\section*{Seniority and the eigenvalues of the pairing operator}

Electrons that share one radial function and one orbital quantum number $l$ are called equivalent, and $n$ of them form the configuration $l^n$. Its states group into terms ${}^{2S+1}L$, each containing $(2S+1)(2L+1)$ states of total spin $S$ and total orbital angular momentum $L$. The letters $S,P,D,F,G$ in a term symbol stand for $L=0,1,2,3,4$. One term symbol can occur more than once: $d^4$, counted below, has two ${}^1S$ terms. The seniority $v$ is a further label that separates these two. It is the number of electrons left when as many ${}^1S$ pairs as possible have been removed from a state, and it fixes the eigenvalue of Racah's pairing operator $Q$.

\subsection*{1. Premises and conventions}

\textbf{One shell.} The electrons occupy a single shell of
\begin{equation}
\Omega=2l+1
\end{equation}
orthonormal orbitals, each with spin up or down, so there are $2\Omega$ spin-orbitals. The space of antisymmetric $n$-electron states is called $\mathcal H_n$. The Slater determinants form a basis of it, and its dimension is $\binom{2\Omega}{n}$.

\textbf{Real orbitals.} Each orbital, labelled $\mu=1,\dots,\Omega$, is the common real radial function times a real spherical harmonic. For $l=2$ these are the orbitals $z^2$, $xz$, $yz$, $x^2-y^2$ and $xy$. Angular momenta are measured in units of $\hbar$. The operator $-i\,\mathbf r\times\nabla$ is Hermitian and has purely imaginary matrix elements between real functions. Its three matrices $\ell_x,\ell_y,\ell_z$ are therefore antisymmetric:
\begin{equation}\label{eq:anti}
(\ell_\alpha)_{\mu\nu}=-(\ell_\alpha)_{\nu\mu},\qquad \alpha=x,y,z .
\end{equation}

\textbf{Fermion operators.} The operator $a_r^\dagger$ adds an electron to the spin-orbital $r=(\mu,\sigma)$, where $\sigma$ is $\uparrow$ or $\downarrow$, and its adjoint $a_r$ removes one. The empty shell $|0\rangle$ obeys $a_r|0\rangle=0$. With $\{X,Y\}=XY+YX$ and $[X,Y]=XY-YX$, the Pauli principle takes the form
\begin{equation}\label{eq:car}
\{a_r,a_s^\dagger\}=\delta_{rs},\qquad \{a_r,a_s\}=\{a_r^\dagger,a_s^\dagger\}=0 .
\end{equation}
The occupation $n_r=a_r^\dagger a_r$ has eigenvalues 0 and 1, and $N=\sum_r n_r$ counts the electrons.

\textbf{One-electron operators.} A sum over electrons of an operator with matrix $t$ is $T=\sum_{rs}t_{rs}a_r^\dagger a_s$. The components of $\mathbf S$ and $\mathbf L$ have this form. Equation~\eqref{eq:car} gives
\begin{equation}\label{eq:onebody}
[T,a_s^\dagger]=\sum_r t_{rs}\,a_r^\dagger .
\end{equation}

\textbf{The pairing operator.} By the Clebsch--Gordan series, two orbital momenta $l$ couple once to each value $\Lambda=0,1,\dots,2l$. The spatial function is symmetric under exchange for even $\Lambda$ and antisymmetric for odd $\Lambda$. Overall antisymmetry then makes the even values spin singlets and the odd values triplets, so $l^2$ contains a single ${}^1S$ state. Define
\begin{equation}\label{eq:def}
Q=\sum_{i<j}q_{ij},\qquad q=(2l+1)\,|l^2\,{}^1S\rangle\langle l^2\,{}^1S| ,
\end{equation}
where $q_{ij}$ is $q$ acting on electrons $i$ and $j$. Thus $q$ equals $2l+1$ on the ${}^1S$ pair and zero on every other term of $l^2$. No Hamiltonian enters this definition.

\subsection*{2. The operator that adds a ${}^1S$ pair}

Let $p_\mu^\dagger$ fill orbital $\mu$ with two electrons of opposite spin, and add these operators with equal amplitudes:
\begin{equation}\label{eq:pair}
p_\mu^\dagger=a_{\mu\uparrow}^\dagger a_{\mu\downarrow}^\dagger,\qquad
P^\dagger=\sum_\mu p_\mu^\dagger,\qquad
P=\sum_\mu a_{\mu\downarrow}a_{\mu\uparrow}.
\end{equation}
We first show that $P^\dagger$ carries no angular momentum. Apply Eq.~\eqref{eq:onebody} to each of its two factors with the product rule $[T,XY]=[T,X]Y+X[T,Y]$. After renaming the summation indices in one of the two sums,
\begin{equation}
[L_\alpha,P^\dagger]=\sum_{\mu\nu}\bigl[(\ell_\alpha)_{\mu\nu}+(\ell_\alpha)_{\nu\mu}\bigr]a_{\mu\uparrow}^\dagger a_{\nu\downarrow}^\dagger=0 ,
\end{equation}
where the last step is Eq.~\eqref{eq:anti}.

For $S_z$ the two factors contribute $+\tfrac12$ and $-\tfrac12$, which cancel. The raising operator $S_+=S_x+iS_y$ turns $a_{\mu\downarrow}^\dagger$ into $a_{\mu\uparrow}^\dagger$, so its commutator with $p_\mu^\dagger$ is $a_{\mu\uparrow}^\dagger a_{\mu\uparrow}^\dagger$. This vanishes by Eq.~\eqref{eq:car}, and the same argument holds for $S_-=S_x-iS_y$. Since $\mathbf S$ and $\mathbf L$ are Hermitian, taking adjoints extends the results to $P$:
\begin{equation}\label{eq:scalar}
[\mathbf S,P^\dagger]=[\mathbf L,P^\dagger]=[\mathbf S,P]=[\mathbf L,P]=0 .
\end{equation}

The empty shell has $S=L=0$, so $P^\dagger|0\rangle$ is a two-electron state with $S=L=0$. It is a sum of $\Omega$ orthonormal determinants and has squared norm $\Omega$. Fixing the free overall phase, we have
\begin{equation}\label{eq:1S}
|l^2\,{}^1S\rangle=\Omega^{-1/2}P^\dagger|0\rangle .
\end{equation}

\subsection*{3. Factorisation and symmetry of $Q$}

Put the spin-orbitals in a fixed order and write $|rs\rangle=a_r^\dagger a_s^\dagger|0\rangle$ for $r<s$. The rule of second quantisation for a sum over electron pairs is
\begin{equation}\label{eq:twobody}
\sum_{i<j}q_{ij}=\sum_{r<s}\,\sum_{t<u}\langle rs|q|tu\rangle\,a_r^\dagger a_s^\dagger a_u a_t .
\end{equation}
Equations~\eqref{eq:def} and \eqref{eq:1S} give $q=P^\dagger|0\rangle\langle0|P$, because the factor $2l+1$ cancels the normalisation. If $P^\dagger=\sum_{r<s}c_{rs}a_r^\dagger a_s^\dagger$, with the real coefficients read from Eq.~\eqref{eq:pair}, the matrix element in Eq.~\eqref{eq:twobody} is the product $c_{rs}c_{tu}$. The double sum then splits into two factors:
\begin{equation}\label{eq:factor}
Q=P^\dagger P .
\end{equation}
The pairing operator removes a ${}^1S$ pair and puts it back.

Three consequences follow. First, $Q$ is Hermitian and preserves the number of electrons. Second, both of its factors commute with $\mathbf S$ and $\mathbf L$ by Eq.~\eqref{eq:scalar}, so
\begin{equation}
[Q,\mathbf S]=[Q,\mathbf L]=0 .
\end{equation}
Hence $Q$ can be diagonalised together with $\mathbf S^2$, $S_z$, $\mathbf L^2$ and $L_z$. It also commutes with the raising and lowering operators, so its eigenvalues do not depend on the projections $M_S$ and $M_L$. Third,
\begin{equation}\label{eq:positive}
\langle\psi|Q|\psi\rangle=\|P\psi\|^2\ge0 .
\end{equation}
No eigenvalue is negative, and the states with eigenvalue zero are those that $P$ annihilates.

\subsection*{4. The commutator of removal and addition}

To find the other eigenvalues we need to move $P$ past $P^\dagger$. Pair operators of different orbitals commute, since exchanging them takes four interchanges of anticommuting factors. Within one orbital, Eq.~\eqref{eq:car} gives
\begin{equation}
p_\mu p_\mu^\dagger=(1-n_{\mu\uparrow})(1-n_{\mu\downarrow}),\qquad
p_\mu^\dagger p_\mu=n_{\mu\uparrow}n_{\mu\downarrow}.
\end{equation}
The first product equals 1 on an empty orbital, the second equals 1 on a full orbital, and each is zero otherwise. Their difference is $1-n_{\mu\uparrow}-n_{\mu\downarrow}$. Summing over the $\Omega$ orbitals yields
\begin{equation}\label{eq:algebra}
[P,P^\dagger]=\Omega-N,\qquad [N,P^\dagger]=2P^\dagger .
\end{equation}
The second relation states that $P^\dagger$ adds two electrons. In the first, the term $-N$ expresses Pauli blocking: each electron already present lowers the commutator by one.

\subsection*{5. Seniority and the eigenvalues}

Call a state \emph{pair-free} if $P$ annihilates it. Let $|v,\gamma\rangle$ be an orthonormal basis of the pair-free states with $v$ electrons:
\begin{equation}\label{eq:free}
P|v,\gamma\rangle=0,\qquad N|v,\gamma\rangle=v|v,\gamma\rangle .
\end{equation}
By Eq.~\eqref{eq:scalar}, $\mathbf S$ and $\mathbf L$ map pair-free states to pair-free states. The basis can therefore be chosen to consist of complete terms, and $\gamma$ collects $S$, $L$, $M_S$, $M_L$ and any further label needed.

Adding $k$ pairs produces a ladder of states $(P^\dagger)^k|v,\gamma\rangle$ with $n=v+2k$ electrons. Every nonzero state of this ladder, and every combination of such states with the same $v$, is said to have \emph{seniority} $v$.

\textbf{Removing a pair.} Apply $P$ to a ladder state and commute it to the right, past one factor $P^\dagger$ at a time. The term in which $P$ reaches $|v,\gamma\rangle$ vanishes by Eq.~\eqref{eq:free}, and $k$ commutator terms remain:
\begin{equation}
P(P^\dagger)^k|v,\gamma\rangle=\sum_{j=0}^{k-1}(P^\dagger)^{k-1-j}\,(\Omega-N)\,(P^\dagger)^j|v,\gamma\rangle .
\end{equation}
In term $j$, the operator $N$ acts on a state with $v+2j$ electrons. The resulting numbers form an arithmetic series,
\begin{equation}
\sum_{j=0}^{k-1}(\Omega-v-2j)=k(\Omega-v)-k(k-1),
\end{equation}
so that
\begin{equation}\label{eq:lower}
P(P^\dagger)^k|v,\gamma\rangle=k(\Omega-v-k+1)\,(P^\dagger)^{k-1}|v,\gamma\rangle .
\end{equation}

\textbf{Putting it back.} Multiply Eq.~\eqref{eq:lower} by $P^\dagger$ and use Eq.~\eqref{eq:factor}. The ladder state reappears on the right, so it is an eigenstate of $Q$ with eigenvalue $k(\Omega-v-k+1)$. Now substitute $k=(n-v)/2$ and $\Omega=2l+1$. The second factor becomes $(4l+4-n-v)/2$, and the eigenvalue is
\begin{equation}\label{eq:main}
\boxed{\,Q(n,v)=\tfrac14\,(n-v)(4l+4-n-v)\,}
\end{equation}
It depends on $l$, $n$ and $v$ and is independent of $\gamma$. For two electrons it gives $Q(2,0)=2l+1$ and $Q(2,2)=0$, which reproduces the definition in Eq.~\eqref{eq:def}.

\textbf{Where the ladder ends.} Let $\mathcal N_k$ be the squared norm of $(P^\dagger)^k|v,\gamma\rangle$. The scalar product of Eq.~\eqref{eq:lower} with $(P^\dagger)^{k-1}|v,\gamma\rangle$ gives
\begin{equation}\label{eq:rec}
\mathcal N_k=k(\Omega-v-k+1)\,\mathcal N_{k-1},\qquad \mathcal N_0=1 .
\end{equation}
Since $\mathcal N_1=\Omega-v$ cannot be negative, a pair-free state has $v\le\Omega$. The factor in Eq.~\eqref{eq:rec} is positive for $1\le k\le\Omega-v$ and zero at the next step. The ladder thus runs from $n=v$ to $n=2\Omega-v$. Multiplying the factors gives its normalised states,
\begin{equation}\label{eq:norm}
|n,v,\gamma\rangle=\sqrt{\frac{(\Omega-v-k)!}{k!\,(\Omega-v)!}}\;(P^\dagger)^k|v,\gamma\rangle .
\end{equation}
At fixed $n$ the allowed seniorities are
\begin{equation}\label{eq:range}
0\le v\le\min(n,\,4l+2-n),\qquad n-v\ \text{even}.
\end{equation}

\textbf{No state is missed.} A state $\psi$ of $\mathcal H_n$ is orthogonal to $P^\dagger\phi$ for every $\phi$ in $\mathcal H_{n-2}$ if and only if $P\psi=0$, because $\langle P^\dagger\phi|\psi\rangle=\langle\phi|P\psi\rangle$. This gives the orthogonal decomposition
\begin{equation}\label{eq:split}
\mathcal H_n=\{\text{pair-free states of }\mathcal H_n\}\oplus P^\dagger\mathcal H_{n-2}.
\end{equation}
All states with $n=0$ or $n=1$ are pair-free, as they have no two electrons to remove. If ladder states span $\mathcal H_{n-2}$, then Eq.~\eqref{eq:split} shows that they span $\mathcal H_n$. By induction they span every configuration of the shell, and Eq.~\eqref{eq:main} is the whole spectrum of $Q$.

\textbf{The eigenvalue identifies the seniority.} Equation~\eqref{eq:main} can be written as a difference of squares,
\begin{equation}\label{eq:squares}
Q(n,v)=\tfrac14\bigl[(\Omega+1-v)^2-(\Omega+1-n)^2\bigr].
\end{equation}
It follows that $Q(n,v)-Q(n,v+2)=\Omega-v$, which is positive whenever both seniorities are allowed. At fixed $n$ the eigenvalue falls strictly as $v$ rises. States of different seniority belong to different eigenvalues of a Hermitian operator and are therefore orthogonal.

\subsection*{6. Adding pairs and counting states}

Equations~\eqref{eq:rec} and \eqref{eq:norm} give the effect of one more pair on a normalised state:
\begin{equation}
P^\dagger|n,v,\gamma\rangle=\sqrt{Q(n+2,v)}\;|n+2,v,\gamma\rangle .
\end{equation}
At the top of the ladder the right side is zero. Below the top, adding a ${}^1S$ pair conserves $v$, and by Eq.~\eqref{eq:scalar} it conserves $S$, $L$, $M_S$ and $M_L$ as well. The eigenvalue of $Q$ changes according to Eq.~\eqref{eq:squares}:
\begin{equation}
Q(n+2,v)-Q(n,v)=\Omega-n .
\end{equation}
A term of seniority $v$ thus first appears in $l^v$ and recurs in $l^{v+2},l^{v+4},\dots,l^{4l+2-v}$.

To count the pair-free states, take a nonzero $\phi$ in $\mathcal H_{v-2}$ with $v\le\Omega$. Equations~\eqref{eq:positive} and \eqref{eq:algebra} give
\begin{equation}
\|P^\dagger\phi\|^2=\|P\phi\|^2+(\Omega-v+2)\|\phi\|^2>0 .
\end{equation}
So $P^\dagger$ is one-to-one on $\mathcal H_{v-2}$, and by Eq.~\eqref{eq:split} the number of pair-free states is
\begin{equation}\label{eq:count}
g_v=\binom{2\Omega}{v}-\binom{2\Omega}{v-2},
\end{equation}
where a binomial coefficient with a negative lower index is zero. Each configuration that allows seniority $v$ contains $g_v$ states of that seniority. Because $P^\dagger$ preserves $S$ and $L$, the subtraction also holds term by term: the terms of seniority $v$ are those of $l^v$ less those of $l^{v-2}$.

These results rest on the premises of Section~1: fermions of spin $\tfrac12$ in a single shell with integer $l$ and a common radial function. They hold for every $n$ from 0 to $4l+2$.

\subsection*{7. Illustration: the two ${}^1S$ terms of $d^4$}

Take a model transition-metal ion with four $d$ electrons in a spherical potential, so that $l=2$, $\Omega=5$ and $n=4$. Equations~\eqref{eq:main}, \eqref{eq:range} and \eqref{eq:count} divide its 210 states as follows.

\begin{center}
\begin{tabular}{cccc}
seniority $v$ & added pairs $k$ & states $g_v$ & $Q(4,v)$\\ \hline
0 & 2 & 1 & 8\\
2 & 1 & 44 & 3\\
4 & 0 & 165 & 0
\end{tabular}
\end{center}

The table gives the trace $\sum_v g_vQ(4,v)=140$. Independently, the diagonal element of $Q$ in a determinant is its number of doubly occupied orbitals. Each of the five orbitals is doubly occupied in $\binom82$ determinants, which gives the same trace, $5\binom82=140$.

\textbf{Counting the ${}^1S$ terms.} For this count use orbitals of definite $\ell_z=m$. Two electrons of equal spin have $\sum m=-3,\dots,3$ in $1,1,2,2,2,1,1$ ways. Three electrons of equal spin have the same distribution, since they leave two orbitals empty. Combining the spin-up and spin-down electrons gives the number $Z(M_L,M_S)$ of determinants: $Z(0,0)=16$, $Z(1,0)=14$, $Z(0,1)=8$ and $Z(1,1)=8$. Each term with $L\ge M_L$ and $S\ge M_S$ contributes one state to $Z(M_L,M_S)$, so the number of ${}^1S$ terms is
\begin{equation}
Z(0,0)-Z(1,0)-Z(0,1)+Z(1,1)=2 .
\end{equation}
The configurations $d^0$ and $d^2$ each contain one ${}^1S$ term. By the subtraction rule, one ${}^1S$ term of $d^4$ has $v=0$, none has $v=2$, and the other has $v=4$.

\textbf{Building the two states.} For a real symmetric $5\times5$ matrix $X$, the operator $b^\dagger[X]=\sum_{\mu\nu}X_{\mu\nu}a_{\mu\uparrow}^\dagger a_{\nu\downarrow}^\dagger$ adds a singlet pair. The unit matrix gives $P^\dagger$. The adjoint $b[X]$ obeys $b[X]b^\dagger[Y]|0\rangle=\mathrm{tr}(XY)|0\rangle$, and on two pairs Eq.~\eqref{eq:car} gives
\begin{equation}\label{eq:contract}
b[X]\,b^\dagger[Y]\,b^\dagger[Y]\,|0\rangle=2\,\mathrm{tr}(XY)\,b^\dagger[Y]|0\rangle-2\,b^\dagger[YXY]|0\rangle .
\end{equation}
The first term takes both electrons from the same pair, in two ways. The second takes one electron from each pair, again in two ways, and its sign comes from reordering the two that remain.

The five ${}^1D$ pairs are created by $D_j^\dagger=b^\dagger[X_j]$, with
\begin{equation}
X_1=\frac{\ell_z^2-2}{\sqrt{14}},\qquad X_2=\frac{\ell_x^2-\ell_y^2}{\sqrt{42}},\qquad
X_{3,4,5}=\frac{\{\ell_\alpha,\ell_\beta\}}{\sqrt{42}},
\end{equation}
where $\alpha\beta=xy,yz,zx$. These matrices are real, symmetric and traceless, and they rotate among themselves as the five real $d$ orbitals do. Rank 2 occurs once among the $5\times5$ matrices, so Schur's lemma fixes the form of three relations:
\begin{equation}\label{eq:schur}
\mathrm{tr}(X_iX_j)=\delta_{ij},\qquad \sum_jX_j^2=1,\qquad \sum_iX_iX_jX_i=\lambda X_j .
\end{equation}
The constants follow in the basis of definite $m$, where $X_1$ has the diagonal $(2,-1,-2,-1,2)/\sqrt{14}$. This gives $\mathrm{tr}X_1^2=1$, and taking a trace then fixes the second relation. For the third, the elements $\langle1|\ell_-|2\rangle=2$ and $\langle0|\ell_-|1\rangle=\sqrt6$ of $\ell_-=\ell_x-i\ell_y$ give $\sum_i|\langle m|X_i|2\rangle|^2=\tfrac27,\tfrac37,\tfrac27$ for $m=2,1,0$. The diagonal element at $m=2$, with $j=1$, then reads $2\lambda=\tfrac47-\tfrac37-\tfrac47$, so $\lambda=-\tfrac3{14}$.

Two states built from singlet pairs and invariant under rotations are
\begin{equation}
|\Phi\rangle=(P^\dagger)^2|0\rangle,\qquad |\Psi\rangle=\sum_j(D_j^\dagger)^2|0\rangle .
\end{equation}
Equations~\eqref{eq:contract} and \eqref{eq:schur} give
\begin{equation}\label{eq:actions}
\begin{aligned}
P|\Phi\rangle&=8P^\dagger|0\rangle, & P|\Psi\rangle&=-2P^\dagger|0\rangle,\\
D_j|\Phi\rangle&=-2D_j^\dagger|0\rangle, & D_j|\Psi\rangle&=(2-2\lambda)D_j^\dagger|0\rangle=\tfrac{17}{7}D_j^\dagger|0\rangle .
\end{aligned}
\end{equation}
Removing the remaining pair yields $\langle\Phi|\Phi\rangle=40$, $\langle\Phi|\Psi\rangle=-10$ and $\langle\Psi|\Psi\rangle=\tfrac{85}{7}$. The first line of Eq.~\eqref{eq:actions} shows that $Q|\Phi\rangle=8|\Phi\rangle$ and that $|\Psi\rangle+\tfrac14|\Phi\rangle$ is pair-free. The normalised states of seniority 0 and 4 are therefore
\begin{equation}
|\chi_0\rangle=\frac{|\Phi\rangle}{\sqrt{40}},\qquad
|\chi_4\rangle=\sqrt{\frac{14}{135}}\,\Bigl(|\Psi\rangle+\tfrac14|\Phi\rangle\Bigr).
\end{equation}
Their eigenvalues are 8 and 0, as Eq.~\eqref{eq:main} requires. Although $|\Psi\rangle$ is made of two ${}^1D$ pairs, it is not pair-free: after normalisation it contains $|\chi_0\rangle$ with probability 0.206.

\textbf{Coulomb energies.} Let the model Hamiltonian be the Coulomb repulsion $V$ restricted to $d^4$, without spin--orbit coupling. The one-electron energy is common to all states and is dropped. Slater's multipole expansion gives the energy of a pair with orbital momentum $\Lambda$ in terms of Wigner $3j$ and $6j$ symbols:
\begin{equation}
E_\Lambda=25(-1)^\Lambda\sum_{\kappa=0,2,4}
\begin{pmatrix}2&\kappa&2\\0&0&0\end{pmatrix}^2
\begin{Bmatrix}2&2&\Lambda\\2&2&\kappa\end{Bmatrix}F^\kappa .
\end{equation}
Here $F^\kappa$ is the average of $e^2r_<^\kappa/(4\pi\varepsilon_0r_>^{\kappa+1})$ over the radial densities of two electrons, with $r_<$ the smaller and $r_>$ the larger radius. Define the Racah parameters by $F^0=A+\tfrac75C$, $F^2=49B+7C$ and $F^4=\tfrac{63}{5}C$. Then
\begin{equation}\label{eq:pairE}
\begin{aligned}
E_0&=A+14B+7C, & E_1&=A+7B, & E_2&=A-3B+2C,\\
E_3&=A-8B, & E_4&=A+4B+2C .
\end{aligned}
\end{equation}

Let $W_\Lambda$ be the sum, over all electron pairs, of the projector on the pair term $\Lambda$. Then $V=\sum_\Lambda E_\Lambda W_\Lambda$ and $W_0=Q/5$. Each $W_\Lambda$ commutes with $\mathbf S$ and $\mathbf L$, so it maps the two ${}^1S$ states into their own span. Four electrons form six pairs, and $\mathbf L^2=\sum_{i<j}(\mathbf l_i+\mathbf l_j)^2-2\sum_i\mathbf l_i^2$, with the same identity for spin. Setting $S=L=0$, $\mathbf l_i^2=6$ and $\mathbf s_i^2=\tfrac34$ gives
\begin{equation}
\sum_\Lambda W_\Lambda=6,\qquad W_1+W_3=3,\qquad \sum_\Lambda\Lambda(\Lambda+1)W_\Lambda=48 .
\end{equation}
These are solved by $W_4=3-W_0-W_2$, $W_3=(10W_0+7W_2-9)/5$ and $W_1=3-W_3$. Inserting them with Eq.~\eqref{eq:pairE} gives, on the ${}^1S$ states,
\begin{equation}\label{eq:V}
V=6A+60B+6C+(C-4B)\,Q-28B\,W_2 .
\end{equation}

The factorisation of Section~3 applies to each ${}^1D$ state, so $W_2=\sum_jD_j^\dagger D_j$. By Eq.~\eqref{eq:actions}, $D_j$ turns $|\chi_0\rangle$ and $|\chi_4\rangle$ into $D_j^\dagger|0\rangle$ times $-1/\sqrt{10}$ and $\sqrt{27/70}$, respectively. The elements of $W_2$ are five times the products of these amplitudes. In the basis $(\chi_0,\chi_4)$,
\begin{equation}
Q=\begin{pmatrix}8&0\\0&0\end{pmatrix},\qquad
W_2=\frac1{14}\begin{pmatrix}7&-3\sqrt{21}\\-3\sqrt{21}&27\end{pmatrix},
\end{equation}
and Eq.~\eqref{eq:V} becomes
\begin{equation}
V=6A+\begin{pmatrix}14(B+C)&6\sqrt{21}\,B\\6\sqrt{21}\,B&6(B+C)\end{pmatrix}.
\end{equation}
For $B\ne0$ this matrix does not commute with $Q$, so the repulsion mixes the two seniorities. With $\Delta=4(B+C)$ and $U=6\sqrt{21}\,B$, its eigenvalues and the probability $w$ of $v=0$ in the upper level are
\begin{equation}
E_\pm=6A+10(B+C)\pm\sqrt{\Delta^2+U^2},\qquad
w=\frac12\Bigl(1+\frac{\Delta}{\sqrt{\Delta^2+U^2}}\Bigr).
\end{equation}

\textbf{Numbers.} Assume the model parameters $B=0.1$~eV and $C=0.45$~eV, and measure energies from $6A$. The state of seniority 0 then has a mean energy of 7.70~eV, that of seniority 4 has 3.30~eV, and their coupling is $U=2.75$~eV. The two ${}^1S$ levels of the model lie at 1.98~eV and 9.02~eV, separated by 7.04~eV. The upper level has seniority 0 with probability 0.812 and seniority 4 with probability 0.188; in the lower level the two probabilities are exchanged. Weighting the eigenvalues $Q(4,0)=8$ and $Q(4,4)=0$ with these probabilities gives $\langle Q\rangle=6.50$ in the upper level and $\langle Q\rangle=1.50$ in the lower.

How far does the mixing of seniorities move the two ${}^1S$ levels? The figure shows $E_\pm$ against $B$ at fixed $C=0.45$~eV, together with the mean energies $14(B+C)$ and $6(B+C)$ of the states of seniority 0 and 4, all measured from $6A$. At $B=0$ each level has a definite seniority and coincides with its mean energy; as $B$ grows, the coupling $U$ pushes the upper level up and the lower level down from these values by equal amounts, which reach 1.32~eV at the assumed $B=0.1$~eV.

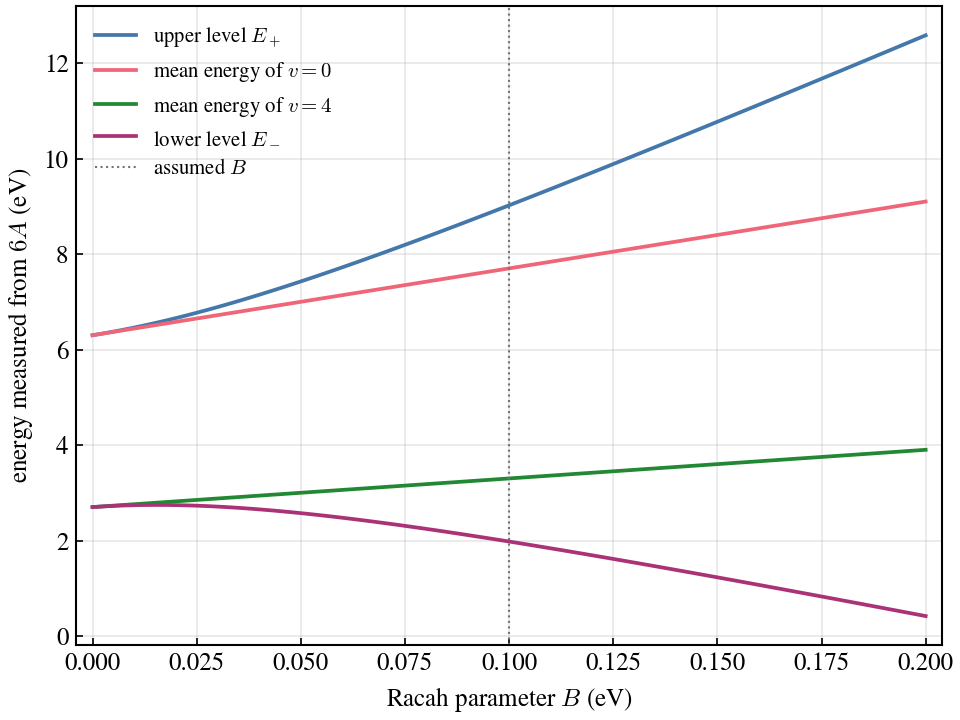

